# Markov layer stacking: the Hendricks–Teller formula and its recursion

**1. What is averaged.** Scattering is taken to be kinematic. With scattering vector $\mathbf Q=2\pi\mathbf u$, a scatterer at $\mathbf r$ carries the phase factor $e^{-i\mathbf Q\cdot\mathbf r}$. A stack consists of $N$ flat layers of finitely many types that share one two-dimensional lattice, and $\mathbf Q$ lies on a reciprocal rod of that lattice. Let $F_i(\mathbf Q)$ be the structure factor of type $i$ per in-plane cell, referred to the layer's own origin. If layer $n$ has type $t_n$ and origin $\mathbf r_n$, the amplitude and the intensity per layer are

$$A=\sum_{n=1}^{N}F_{t_n}e^{-i\mathbf Q\cdot\mathbf r_n},\qquad I_N=\frac{\langle|A|^2\rangle}{N}.$$

The brackets average over an ensemble of stacks whose intensities add.

**2. What the Markov premise says.** A layer of type $i$ is followed by one of type $j$ with probability $\alpha_{ij}$, whatever came earlier, and the origin then moves by a fixed vector $\mathbf R_{ij}$. Thus $\sum_j\alpha_{ij}=1$. We require that every type can be reached from every other. The Perron–Frobenius theorem then gives a unique set of positive fractions $g_i$ with

$$\sum_i g_i\alpha_{ij}=g_j,\qquad\sum_i g_i=1.$$

The first layer is drawn with probabilities $g_i$, so every later layer has the same distribution. Define

$$T_{ij}=\alpha_{ij}e^{-i\mathbf Q\cdot\mathbf R_{ij}},\qquad G_i=g_iF_i.$$

Below, $F$ and $G$ are column vectors, a dagger denotes the conjugate transpose, and $\mathbb 1$ is the unit matrix.

**3. Where the recursion comes from.** Take a stack of $n$ layers that begins with types $i,j$, and split off the first layer:

$$A=F_i+e^{-i\mathbf Q\cdot\mathbf R_{ij}}A'.$$

Here $A'$ is the amplitude of the remaining $n-1$ layers, referred to the origin of the first of them. By the Markov premise, its distribution for given $j$ is independent of $i$. Let $\psi_i^{(n)}$ be the mean amplitude of an $n$-layer stack that starts with type $i$. Averaging first over $A'$ and then over $j$ gives

$$\psi^{(n)}=F+T\psi^{(n-1)},\qquad\psi^{(0)}=0.\tag{1}$$

Iteration yields $\psi^{(n)}=\sum_{k=0}^{n-1}T^kF$.

**4. How a mean amplitude gives a mean intensity.** The splitting must be squared before it is averaged. Let $J_i^{(n)}$ be the mean of $|A|^2$ for the same stacks. The phase factor drops out of the term $|A'|^2$, leaving

$$J_i^{(n)}=|F_i|^2+2\,\mathrm{Re}\big[F_i^*(T\psi^{(n-1)})_i\big]+\sum_j\alpha_{ij}J_j^{(n-1)}.$$

By (1), $T\psi^{(n-1)}=\psi^{(n)}-F$. Multiply by $g_i$, sum over $i$, and write $J^{(n)}=\sum_i g_iJ_i^{(n)}$. The stationarity of $g$ turns the last term into $J^{(n-1)}$, so

$$J^{(n)}=J^{(n-1)}+2\,\mathrm{Re}\,G^\dagger\psi^{(n)}-G^\dagger F.\tag{2}$$

Now sum (2) from $n=1$ to $N$, with $J^{(0)}=0$ and $J^{(N)}=NI_N$. The power $T^k$ occurs in $N-k$ of the vectors $\psi^{(n)}$, which gives the Hendricks–Teller sum for a finite stack:

$$I_N=G^\dagger F+2\,\mathrm{Re}\sum_{k=1}^{N-1}\Big(1-\frac kN\Big)G^\dagger T^kF.\tag{3}$$

The first term, $\sum_i g_i|F_i|^2$, is the scattering of each layer by itself. The term with $T^k$ is the interference of the $N-k$ pairs of layers that are $k$ steps apart.

**5. Why the infinite stack has a limit.** Suppose that $\mathbb 1-T$ is invertible. The recursion (1) then has the fixed point

$$\psi=F+T\psi,\qquad\psi=(\mathbb 1-T)^{-1}F.$$

The expression $\psi^{(n)}=\psi-T^n\psi$ satisfies both (1) and its starting value. Insert it in (2) and use $\sum_{n=1}^NT^n=T(\mathbb 1-T^N)(\mathbb 1-T)^{-1}$:

$$I_N=2\,\mathrm{Re}\,G^\dagger\psi-G^\dagger F-\frac2N\,\mathrm{Re}\,G^\dagger T(\mathbb 1-T^N)\chi,\qquad\chi=(\mathbb 1-T)^{-1}\psi.\tag{4}$$

Since $\sum_j|T_{ij}|=1$, multiplication by $T$ cannot increase the largest modulus among a vector's components. The last term of (4) is therefore bounded in modulus by

$$\frac4N\Big(\sum_i g_i|F_i|\Big)\max_j|\chi_j|.$$

This vanishes as $N\to\infty$ at fixed $\mathbf Q$, whether or not $T^n$ tends to zero. The intensity per layer becomes

$$\boxed{I=G^\dagger\psi+\psi^\dagger G-G^\dagger F,\qquad\psi=(\mathbb 1-T)^{-1}F.}\tag{5}$$

Each of the first two terms contains the self-scattering once, and the third removes the duplicate.

**6. Why the difference cannot be negative.** For fixed $i$, regard $e^{-i\mathbf Q\cdot\mathbf R_{ij}}\psi_j$ as a random variable with probabilities $\alpha_{ij}$. Its mean is $(T\psi)_i=\psi_i-F_i$, and its mean squared modulus is $\sum_j\alpha_{ij}|\psi_j|^2$. By stationarity, its variance averaged with the weights $g_i$ is

$$\sum_i g_i\big(|\psi_i|^2-|\psi_i-F_i|^2\big)=\sum_i g_i\big(2\,\mathrm{Re}\,F_i^*\psi_i-|F_i|^2\big).$$

The right side is (5). Hence

$$I=\sum_{i,j}g_i\alpha_{ij}\,\big|e^{-i\mathbf Q\cdot\mathbf R_{ij}}\psi_j-(T\psi)_i\big|^2\ge0.\tag{6}$$

A type with a single possible successor contributes no variance to this sum.

**7. Where the inverse does not exist.** Let $Tv=v$ with $v\ne0$, and choose $i$ with the largest $|v_i|$. Then $v_i$ is a weighted mean of the numbers $e^{-i\mathbf Q\cdot\mathbf R_{ij}}v_j$, which lie in the disc of radius $|v_i|$. A mean lies on the rim of the disc when all its contributing points coincide there, and otherwise lies inside. So

$$e^{-i\mathbf Q\cdot\mathbf R_{ij}}v_j=v_i\quad\text{whenever }\alpha_{ij}>0.$$

Because every type can be reached, this relation spreads to all types. Multiplying it along an allowed sequence that returns to its starting type shows that $\mathbf Q\cdot\sum\mathbf R$ is a multiple of $2\pi$.

Conversely, let every such closed sequence meet this condition. Set $v_j=e^{i\mathbf Q\cdot\sum\mathbf R}$, summed along an allowed path from type 1 to type $j$. Two such paths can be closed by the same return path, so they give the same $v_j$, and $Tv=v$ follows. Thus (5) holds at every $\mathbf Q$ except those at which all closed sequences scatter in phase. At these points the finite sum (3) still applies.

**8. Two types in closed form.** Take $\mathbf Q$ along the stacking normal, with magnitude $Q$, so that lateral shifts drop out. Let a layer of type $i$ be followed by the spacing $d_i$, and put $z_i=e^{-iQd_i}$ and $w_i=1-z_i$. With the switching probabilities $a=\alpha_{12}>0$ and $b=\alpha_{21}>0$,

$$T=\begin{pmatrix}(1-a)z_1&az_1\\ bz_2&(1-b)z_2\end{pmatrix},\qquad g_1=\frac{b}{a+b},\quad g_2=\frac{a}{a+b}.$$

The eigenvalues of $\alpha$ are 1 and $\lambda=1-a-b$. Expanding the determinant of $\mathbb 1-T$ gives

$$\Delta=bw_1+aw_2+\lambda w_1w_2=(1-\lambda)(g_1w_1+g_2w_2)+\lambda w_1w_2.$$

By Cramer's rule,

$$\psi_1=\frac{[1-(1-b)z_2]F_1+az_1F_2}{\Delta},\qquad\psi_2=\frac{bz_2F_1+[1-(1-a)z_1]F_2}{\Delta},$$

so that $\psi_1-\psi_2=(F_1w_2-F_2w_1)/\Delta$. The two variances in (6) are $a(1-a)|\psi_1-\psi_2|^2$ and $b(1-b)|\psi_1-\psi_2|^2$. Since $g_1a(1-a)+g_2b(1-b)=g_1g_2(1-\lambda^2)$,

$$I=g_1g_2(1-\lambda^2)\,\frac{|F_1w_2-F_2w_1|^2}{|\Delta|^2}.\tag{7}$$

**9. Identical layers with two random spacings.** Let $F_1=F_2=F_0$, so that the type merely labels the following gap. Choose each gap independently, $d_1$ with probability $p$ and $d_2$ with probability $1-p$. Then $b=p$, $a=1-p$, $g_1=p$ and $\lambda=0$. The determinant is $\Delta=1-\varphi$, where

$$\varphi=p\,e^{-iQd_1}+(1-p)\,e^{-iQd_2}.$$

The numerator of (7) is $|F_0|^2p(1-p)|z_1-z_2|^2$. Because $|z_i|=1$, we have $p(1-p)|z_1-z_2|^2=1-|\varphi|^2$, and therefore

$$I=|F_0|^2\,\frac{1-|\varphi|^2}{|1-\varphi|^2}.\tag{8}$$

The opposite phase convention replaces $\varphi$ by $\varphi^*$ and leaves (8) unchanged.

**10. What fixes the position and width of a line.** Return to (7) with $|\lambda|<1$. Define

$$\bar d=g_1d_1+g_2d_2,\qquad\delta=d_1-d_2,\qquad Q_\ell=2\pi\ell/\bar d,$$

with $\ell$ a positive integer. Write $Q=Q_\ell+\kappa$ and expand in $\delta$ at fixed $\bar d$ and $\lambda$, counting $\kappa$ as of order $\delta^2$. Through second order, the phases $\theta_i=Qd_i-2\pi\ell$ are

$$\theta_1=g_2Q_\ell\delta+\kappa\bar d,\qquad\theta_2=-g_1Q_\ell\delta+\kappa\bar d,$$

and $w_i=i\theta_i+\theta_i^2/2$. With $\sigma^2=g_1g_2Q_\ell^2\delta^2$, this gives $g_1w_1+g_2w_2=i\kappa\bar d+\sigma^2/2$ and $w_1w_2=\sigma^2$. Hence, to the same order,

$$\Delta=i(1-\lambda)\kappa\bar d+\tfrac12(1+\lambda)\sigma^2.$$

The leading term of $F_1w_2-F_2w_1$ is $-iQ_\ell\delta\,\bar F$, where $\bar F=g_1F_1+g_2F_2$ is evaluated at $Q_\ell$ and taken to be nonzero. To leading order the line is a Lorentzian:

$$I\simeq\frac{|\bar F|^2s}{(\kappa\bar d)^2+s^2/4},\qquad s=\sigma^2\,\frac{1+\lambda}{1-\lambda}.\tag{9}$$

Its centre is $Q_\ell$, its height is $4|\bar F|^2/s$, and its full width at half maximum is $\Gamma=s/\bar d$. Its area, $2\pi|\bar F|^2/\bar d$, is independent of $\lambda$.

**11. Illustration: mixed staging in lithium-intercalated graphite.** In this model a layer is a carbon sheet together with the gallery above it. The gallery is filled with lithium (type 1) or empty (type 2).

The compiled lattice constant of AB graphite at 297 K is $c$ = 6.7076 Å (Lebedeva 2016). We assume that an empty gallery keeps the spacing $d_2=c/2$ = 3.3538 Å. A filled gallery has the assumed spacing $d_1$ = 3.7 Å and holds, also by assumption, one Li atom in its midplane per 6 carbon atoms. For X-rays the atoms are modelled as points with amplitudes proportional to their atomic numbers. In units of the carbon amplitude per cell,

$$F_1=1+\eta\,e^{-iQd_1/2},\qquad F_2=1,$$

with $\eta$ = 0.0833.

In stage 1 every gallery is filled, and in stage 2 every second one. To mix them, let an empty gallery be followed by a filled one with certainty, and a filled gallery by another filled one with the assumed probability $q$ = 0.5. Then $a=1-q$, $b=1$, $\lambda=q-1$ and $g_1=1/(2-q)$. The filled fraction is $g_1$ = 0.667, the mean spacing is $\bar d$ = 3.585 Å, and $Q_1$ = 1.7528 Å⁻¹.

Random filling at the same lithium content has the same $g_1$ and $\lambda=0$. The table gives the line near $Q_1$ for both arrangements.

| Quantity | Mixed stages 1 and 2 | Random filling |
|---|---|---|
| Position of the maximum of (7), Å⁻¹ | 1.7531 | 1.7520 |
| Height from (7) | 128 | 43.1 |
| Height from (9) | 131 | 43.6 |
| Full width from (7), Å⁻¹ | 0.00762 | 0.0230 |
| Full width from (9), Å⁻¹ | 0.00761 | 0.0228 |

Both maxima lie within one part in a thousand of $Q_1$. They fall between the pure stage-1 line at $2\pi/d_1$ = 1.698 Å⁻¹ and the pure stage-2 line at $4\pi/(d_1+d_2)$ = 1.782 Å⁻¹. The widths from (9) agree with those from (7) within 3%. Random filling gives a line 3.02 times as wide as mixed staging, against the leading-order ratio $(2-q)/q$ = 3. In this model the position of the line thus gives the lithium content through $\bar d$, and its width distinguishes staged from random filling at that content.

How different do the two arrangements look in a scan through $Q_1$? The figure shows the full result (7) and the Lorentzian (9) against $Q$ for mixed staging ($q$ = 0.5) and for random filling, both at the filled fraction $g_1$ = 0.667. The two lines peak at almost the same place between the pure stage-1 and stage-2 positions, but the staged line is about three times as high and a third as wide, and the Lorentzian follows each closely.

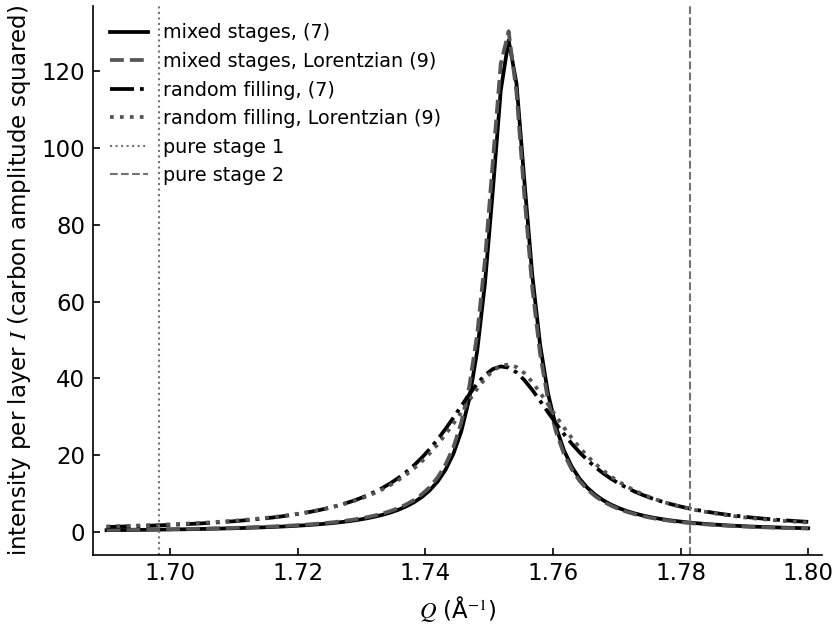

